\section*{Premises and conventions}

I take a harmonic three-dimensional crystal of $N$ atoms of mass $M$, with volume $V_0$ per atom and periodic boundary conditions, and I let $N\to\infty$ when a sum over modes becomes an integral. I assume that all sites are equivalent under the space group and that each has cubic point symmetry, as in the cubic Bravais lattices and the diamond lattice. I also assume that the modes of lowest frequency form three acoustic branches with nonzero speeds in every direction. A defect replaces the mass on one site by $M'>0$ and leaves the force constants unchanged, so its strength is
\begin{equation}
\epsilon=\frac{M'-M}{M}>-1 .
\end{equation}
Displacements carry the time factor $e^{-i\omega s}$, where $s$ is the time and $\omega>0$. Outgoing waves are then selected by $\omega^2\to\omega^2+i0$.

I collect the displacements in a vector $u$ with $3N$ components and write $D$ for the force-constant matrix divided by $M$. The perfect crystal obeys $Du=\omega^2u$, with eigenfrequencies $\omega_\lambda$ between $0$ and $\omega_m$. I normalise the density of states to one:
\begin{equation}
\rho(\omega)=\frac{1}{3N}\sum_\lambda\delta(\omega-\omega_\lambda),\qquad \int_0^{\omega_m}\rho(\omega)\,d\omega=1 .
\end{equation}
The projector $P_n$ picks out the three Cartesian components on site $n$, and $\sum_nP_n$ is the unit matrix.

\section*{The on-site Green function}

I define the Green function of the perfect crystal as $G=(\omega^2+i0-D)^{-1}$. Its block $P_nGP_n$ is a $3\times3$ matrix that commutes with the point operations of site $n$. The vector representation of a cubic point group is irreducible, so by Schur's lemma this block is a multiple of the unit matrix. Equivalence of the sites makes the multiple the same everywhere: $P_nGP_n=gP_n$. Summing the traces of all blocks gives $3Ng=\mathrm{Tr}\,G$, and evaluating the trace in the eigenbasis of $D$ gives
\begin{equation}\label{eq:g}
g(\omega)=\int_0^{\omega_m}\frac{\rho(\omega')\,d\omega'}{\omega^2-\omega'^2+i0}.
\end{equation}
The Sokhotski--Plemelj formula, together with $\delta(\omega^2-\omega'^2)=\delta(\omega-\omega')/2\omega$ for positive frequencies, yields
\begin{equation}\label{eq:img}
\mathrm{Im}\,g(\omega)=-\frac{\pi\rho(\omega)}{2\omega}.
\end{equation}
I abbreviate the dimensionless product $\omega^2g$ as $F(\omega)$.

\section*{One defect}

With the defect on site $0$, Newton's equations read $\omega^2(1+\epsilon P_0)u=Du$. Moving the extra inertia to the right-hand side, I get
\begin{equation}
(\omega^2-D)u=Vu,\qquad V=-\epsilon\omega^2P_0 .
\end{equation}
The solution made of an incident lattice wave $u^{\rm in}$ and an outgoing wave satisfies the Lippmann--Schwinger equation
\begin{equation}\label{eq:ls}
u=u^{\rm in}+GVu=u^{\rm in}-\epsilon\omega^2GP_0u .
\end{equation}
I apply $P_0$ and use $P_0GP_0=gP_0$, which closes the equation on the defect site:
\begin{equation}\label{eq:site}
(1+\epsilon\omega^2g)\,P_0u=P_0u^{\rm in}.
\end{equation}
Inserting $P_0u$ back into \eqref{eq:ls} gives $u=u^{\rm in}+GTu^{\rm in}$, with
\begin{equation}\label{eq:t}
T=tP_0,\qquad t(\omega)=-\frac{\epsilon\omega^2}{1+\epsilon\omega^2g(\omega)} .
\end{equation}
This $t$-matrix contains all orders in $\epsilon$. The same algebra applied to the Dyson equation $\mathcal G=G+GV\mathcal G$ gives the Green function of the perturbed crystal as $\mathcal G=G+GTG$.

Since $1/t=-1/(\epsilon\omega^2)-g$ and the first term is real, $\mathrm{Im}(1/t)=-\mathrm{Im}\,g$. With \eqref{eq:img} I obtain the optical theorem,
\begin{equation}\label{eq:opt}
\mathrm{Im}\,t=|t|^2\,\mathrm{Im}\,g=-\frac{\pi\rho}{2\omega}\,|t|^2 .
\end{equation}

\section*{Many defects and the damping rate}

I now let each site hold species $i$, of mass $M_i$, with probability $c_i$ and independently of the other sites. Species $i$ has $\epsilon_i=(M_i-M)/M$ and an amplitude $t_i$ given by \eqref{eq:t}; the matrix $T_n$ is $P_n$ times the amplitude of the species on site $n$. The wave $u^{(n)}$ that strikes site $n$ is the incident wave plus the waves scattered by all other sites:
\begin{equation}
u^{(n)}=u^{\rm in}+\sum_{m\ne n}GT_mu^{(m)} .
\end{equation}
Iteration gives the multiple-scattering series for the whole crystal,
\begin{equation}\label{eq:ms}
T_{\rm tot}=\sum_nT_n+\sum_n\sum_{m\ne n}T_nGT_m+\sum_n\sum_{m\ne n}\sum_{l\ne m}T_nGT_mGT_l+\cdots .
\end{equation}
I define the self-energy $\Pi$ through the average over configurations,
\begin{equation}
\langle\mathcal G\rangle=G+G\langle T_{\rm tot}\rangle G=(\omega^2+i0-D-\Pi)^{-1}.
\end{equation}
Expanding the last member shows that $\Pi=\langle T_{\rm tot}\rangle$ to lowest order in $\langle T_{\rm tot}\rangle$. The first term of \eqref{eq:ms} averages to $\langle t\rangle\sum_nP_n$, which is $\langle t\rangle=\sum_ic_it_i$ times the unit matrix. I use two limits in which this term is the leading one.

\emph{Dilute defects of any strength.} Here $M$ is the host mass, so host sites have $t=0$. Every later term of \eqref{eq:ms} needs defects on at least two different sites and is at least of second order in the defect concentrations. To first order in these concentrations, $\Pi=\sum_ic_it_i$.

\emph{Weak defects at any concentration.} Here I choose $M=\sum_ic_iM_i$, so that $\sum_ic_i\epsilon_i=0$. For $|\epsilon_iF|\ll1$ I expand $t_i=-\epsilon_i\omega^2+\epsilon_i^2\omega^4g+\cdots$, and the linear term drops out of the average. The two-site term of \eqref{eq:ms} averages to a multiple of $\langle t\rangle^2$, which is of fourth order in the $\epsilon_i$, and each later term has at least three factors $t$. To second order, therefore,
\begin{equation}\label{eq:Gamma}
\Pi=\Gamma\omega^4g,\qquad \Gamma=\sum_ic_i\epsilon_i^2=\sum_ic_i\left(\frac{M_i-M}{M}\right)^2 .
\end{equation}

In both limits $\Pi$ is a multiple of the unit matrix, so the pole of mode $\lambda$ moves to $\omega^2=\omega_\lambda^2+\Pi$. To first order in $\Pi$ this is $\omega=\omega_\lambda+\Pi/2\omega_\lambda$. The squared amplitude of the averaged wave then decays as $e^{-s/\tau}$ with $1/\tau=-\mathrm{Im}\,\Pi/\omega$. For dilute defects \eqref{eq:opt} gives
\begin{equation}\label{eq:rate}
\frac1\tau=\frac{\pi}{2}\,\omega^2\rho(\omega)\sum_i\frac{c_i\epsilon_i^2}{|1+\epsilon_iF(\omega)|^2},
\end{equation}
and for weak defects \eqref{eq:img} and \eqref{eq:Gamma} give
\begin{equation}\label{eq:weak}
\frac1\tau=\frac{\pi}{2}\,\Gamma\omega^2\rho(\omega).
\end{equation}
At these orders all modes of one frequency have the same rate, whatever their branch and direction.

\section*{The Rayleigh law}

At low frequency, branch $j$ has $\omega=v_j(\hat q)\,q$, and wave vectors fill reciprocal space with density $NV_0/(2\pi)^3$. The fraction of all modes that lie below $\omega$ is thus
\begin{equation}
\frac{V_0}{3(2\pi)^3}\sum_{j=1}^3\int d\Omega\,\frac{\omega^3}{3v_j^3}=\frac{V_0\omega^3}{6\pi^2v^3},\qquad \frac{1}{v^3}\equiv\frac13\sum_{j=1}^3\int\frac{d\Omega}{4\pi}\,\frac{1}{v_j^3}.
\end{equation}
Differentiation gives
\begin{equation}\label{eq:rho}
\rho(\omega)=\frac{V_0\omega^2}{2\pi^2v^3}.
\end{equation}
With this behaviour $g(0)=-\int\rho(\omega')\,d\omega'/\omega'^2$ is finite, so $F$ vanishes as $\omega^2$ and the denominators in \eqref{eq:rate} tend to one. Both \eqref{eq:rate} and \eqref{eq:weak} then reduce to the Rayleigh law
\begin{equation}\label{eq:ray}
\frac1\tau=A\omega^4,\qquad A=\frac{V_0\Gamma}{4\pi v^3}.
\end{equation}
Its premises are uncorrelated occupation of the sites, a frequency in the linear range of the dispersion, and $|\epsilon_iF|\ll1$ for each species. The mass $M$ in $\Gamma$ is the host mass in the dilute limit and the mean mass in the weak limit.

\section*{Heavy defects: the resonance}

For an explicit $F$ I adopt the Debye model, in which \eqref{eq:rho} holds up to the cutoff $\omega_m=\omega_D$ fixed by the normalisation:
\begin{equation}\label{eq:debye}
\rho=\frac{3\omega^2}{\omega_D^3},\qquad \omega_D=v\left(\frac{6\pi^2}{V_0}\right)^{1/3}.
\end{equation}
I put $x=\omega/\omega_D$ and $y=\omega'/\omega_D$ in \eqref{eq:g} and split $y^2/(x^2-y^2)=-1+x^2/(x^2-y^2)$. The principal value of $\int_0^1dy/(x^2-y^2)$ is $(1/2x)\ln|(1+x)/(1-x)|$, and \eqref{eq:img} supplies the imaginary part. With $\theta$ the unit step,
\begin{equation}\label{eq:F}
F=3x^2\left[-1+\frac x2\ln\left|\frac{1+x}{1-x}\right|\right]-\frac{3\pi i}{2}\,x^3\,\theta(1-x).
\end{equation}
Inside the band the logarithm expands to give
\begin{equation}\label{eq:series}
\mathrm{Re}\,F=-3x^2+3\sum_{k=0}^\infty\frac{x^{2k+4}}{2k+1}=-3x^2+3x^4+x^6+\cdots .
\end{equation}
All coefficients after the first are positive, so $\mathrm{Re}\,F$ is a convex function of $x^2$. It starts from zero with negative slope and diverges to $+\infty$ at the band edge, so it has a single minimum. Numerically I find the value $-0.635$ at $x=0.623$. For a heavy defect, $1+\epsilon\,\mathrm{Re}\,F$ therefore has two zeros when $\epsilon$ exceeds $\epsilon_c=1.58$, and none when $0<\epsilon<\epsilon_c$.

I call the lower zero $x_r$ the resonance. For $\epsilon\gg1$ it lies at small $x$, where \eqref{eq:series} turns the condition into $3\epsilon x_r^2(1-x_r^2-\cdots)=1$. One iteration gives
\begin{equation}
x_r^2=\frac{1}{3\epsilon}\left[1+\frac{1}{3\epsilon}+O(\epsilon^{-2})\right],\qquad \omega_r\simeq\frac{\omega_D}{\sqrt{3\epsilon}} .
\end{equation}
Near this zero, and to leading order in $1/\epsilon$, the denominator of $t$ is
\begin{equation}\label{eq:den}
1+\epsilon F\simeq-\frac{2(x-x_r)}{x_r}-\frac{i\pi}{2}\,x_r .
\end{equation}
For one species, to first order in its concentration $c$ at fixed $\epsilon$, the rate \eqref{eq:rate} becomes a Lorentzian of full width $\Delta$ at half maximum:
\begin{equation}
\frac1\tau\simeq\frac{2c}{\pi\rho(\omega_r)}\,\frac{(\Delta/2)^2}{(\omega-\omega_r)^2+(\Delta/2)^2},\qquad \Delta=\frac{\pi}{2}\,x_r^2\,\omega_D\simeq\frac{\pi\omega_D}{6\epsilon}.
\end{equation}
The relative width $\Delta/\omega_r\simeq\pi/(2\sqrt{3\epsilon})$ shrinks as the defect gets heavier. By \eqref{eq:site} and \eqref{eq:den}, the defect at resonance moves with $2\sqrt{3\epsilon}/\pi$ times the amplitude that the incident wave has on its site.

\section*{Light defects: the local mode}

I return to a general $\rho$ and take $\omega>\omega_m$, where $g$ is real and no incident wave exists. Equation \eqref{eq:site} then admits a nonzero displacement at a pole of $t$,
\begin{equation}\label{eq:loc}
1+\epsilon F(\omega_L)=0 .
\end{equation}
Using the normalisation of $\rho$, I write
\begin{equation}\label{eq:Fabove}
F(\omega)=1+\int_0^{\omega_m}\frac{\omega'^2\rho(\omega')}{\omega^2-\omega'^2}\,d\omega' .
\end{equation}
This function falls strictly from its edge value $F(\omega_m^+)$ to $1$ as $\omega\to\infty$. It is positive, so a heavy defect has no solution of \eqref{eq:loc}. A light defect needs $F=1/|\epsilon|>1$, and a necessary and sufficient condition for a root is
\begin{equation}
|\epsilon|\,F(\omega_m^+)>1 .
\end{equation}
Monotonicity makes the root unique. The mode is threefold degenerate, because the direction of $P_0u$ is free. Its pattern is $u=-\epsilon\omega_L^2GP_0u$ by \eqref{eq:ls}. Since $G$ is bounded outside the spectrum, this pattern keeps a finite norm as $N\to\infty$ at fixed defect amplitude, so the mode is localised.

The threshold depends on how $\rho$ ends. The step of the Debye spectrum makes \eqref{eq:F} diverge as $x\to1^+$, so in that model every light defect splits off a local mode. For a model spectrum with a square-root edge, $\rho=16\omega^2(\omega_m^2-\omega^2)^{1/2}/\pi\omega_m^4$, I find instead
\begin{equation}
F(\omega_m^+)=\frac{16}{\pi}\int_0^1\frac{y^2\,dy}{\sqrt{1-y^2}}=4,
\end{equation}
and a local mode requires $\epsilon<-1/4$.

For $M'/M\to0$ the root moves far above the band, where \eqref{eq:Fabove} gives $F\simeq1+\overline{\omega^2}/\omega^2$ with $\overline{\omega^2}=\int\omega'^2\rho\,d\omega'$. Because $1/|\epsilon|-1\simeq M'/M$ in this limit,
\begin{equation}
\omega_L^2\simeq\frac{M}{M'}\,\overline{\omega^2},
\end{equation}
with $\overline{\omega^2}=3\omega_D^2/5$ in the Debye model.

\section*{A ceiling on the thermal conductivity}

To pass to heat transport I assume the Debye spectrum, a common speed $v$ for all modes, and the relaxation-time form of the Boltzmann equation with additive rates. For the mass disorder I use the second-order rate \eqref{eq:weak}, which for this spectrum equals $A\omega^4$ throughout the band. I add a boundary rate $v/L$ and an anharmonic rate $1/\tau_a\ge0$. At temperature $\mathcal T$ a mode has the heat capacity $k_BW(\hbar\omega/k_B\mathcal T)$, where $W(z)=[z/(2\sinh(z/2))]^2\le1$. Each mode contributes its heat capacity times $v^2/3$ times its relaxation time, and there are $3\rho\,d\omega/V_0$ modes per unit volume, so
\begin{equation}\label{eq:kappa}
\kappa(\mathcal T)=\frac{k_B}{2\pi^2v}\int_0^{\omega_D}\frac{\omega^2\,W(\hbar\omega/k_B\mathcal T)\,d\omega}{v/L+A\omega^4+1/\tau_a}.
\end{equation}
The boundary and Rayleigh rates are equal at
\begin{equation}
\omega_c=v\left(\frac{4\pi}{V_0\Gamma L}\right)^{1/4}.
\end{equation}
I bound \eqref{eq:kappa} from above by replacing $W$ with $1$, dropping $1/\tau_a$ and extending the integral to infinity. With $y=\omega/\omega_c$ and $\int_0^\infty y^2\,dy/(1+y^4)=\pi/(2\sqrt2)$, I obtain
\begin{equation}\label{eq:cap}
\kappa<\kappa_*=\frac{k_BL\,\omega_c^3}{4\sqrt2\,\pi v^2}=\frac{k_Bv}{2}\left(\frac{L}{\pi V_0^3\Gamma^3}\right)^{1/4}.
\end{equation}
Within this transport model the ceiling holds at every temperature and for every anharmonic rate, so it bounds the conductivity peak. It scales as $L^{1/4}\Gamma^{-3/4}$.

\section*{Illustration: isotope disorder in a model of germanium}

I take germanium isotopes with the given masses 69.924, 71.922, 72.923, 73.921 and 75.921 amu. As a model of the natural mixture I assume the round fractions 0.21, 0.27, 0.08, 0.36 and 0.08, in that order. The mean mass is $M=72.62$ amu, the $\epsilon_i$ run from $-0.0372$ to $0.0454$, and \eqref{eq:Gamma} gives $\Gamma=5.97 \times 10^{-4}$. Every $\epsilon_i$ lies below $\epsilon_c$, so no isotope of the mixture has a heavy-defect resonance.

The compiled Debye temperature of Ge, $\Theta=373$ K (Råsander 2015), sets $\omega_D=k_B\Theta/\hbar=4.88 \times 10^{13}\ \mathrm{s^{-1}}$. With an assumed volume per atom $V_0=0.023\ \mathrm{nm^3}$, equations \eqref{eq:debye} and \eqref{eq:ray} give $v=3.56$ km/s and $A=2.41 \times 10^{-44}\ \mathrm{s^3}$. For an assumed boundary length $L=3$ mm the crossover lies at $\omega_c=0.0542\,\omega_D$. There the largest $|\epsilon_iF|$ is $4.0 \times 10^{-4}$, so the premise of weak scattering is met at $\omega_c$. The ceiling \eqref{eq:cap} is $\kappa_*=3410$ W/(m K).

To locate the peak I assume the anharmonic rate $1/\tau_a=B\omega^2\mathcal T e^{-\Theta_a/\mathcal T}$, with assumed parameters $B=1 \times 10^{-18}$ s/K and $\Theta_a=120$ K. I integrate \eqref{eq:kappa} numerically and maximise it over $\mathcal T$, once for the mixture and once for $\Gamma=0$ with all other parameters unchanged:
\begin{center}
\begin{tabular}{lcc}
 & peak temperature (K) & peak $\kappa$ (W/(m K))\\
\hline
isotope mixture & $19.3$ & $1950$\\
no mass variance & $15.5$ & $2.40 \times 10^{4}$
\end{tabular}
\end{center}
The peak of the mixture reaches the fraction $0.57$ of its ceiling, while the peak without mass variance is $7.0$ times that ceiling. In this model of germanium, Rayleigh scattering by the isotopes thus lowers the conductivity peak by a factor of $12$.

Compared with the crystal without mass variance, the isotope mixture conducts less at every temperature, as the plot of \eqref{eq:kappa} shows for $L=3$ mm and the same anharmonic rate in both cases. The two curves nearly coincide at the lowest temperatures, where the boundary limits both, separate most in the region of the peaks, and approach each other again as anharmonic scattering takes over. The mixture stays below its ceiling $\kappa_*=3410$ W/(m K) throughout, while the curve for $\Gamma=0$ rises well above it.

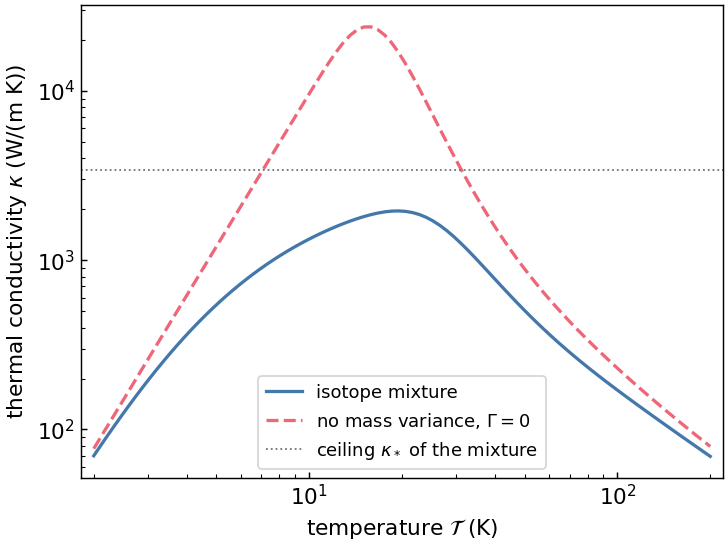

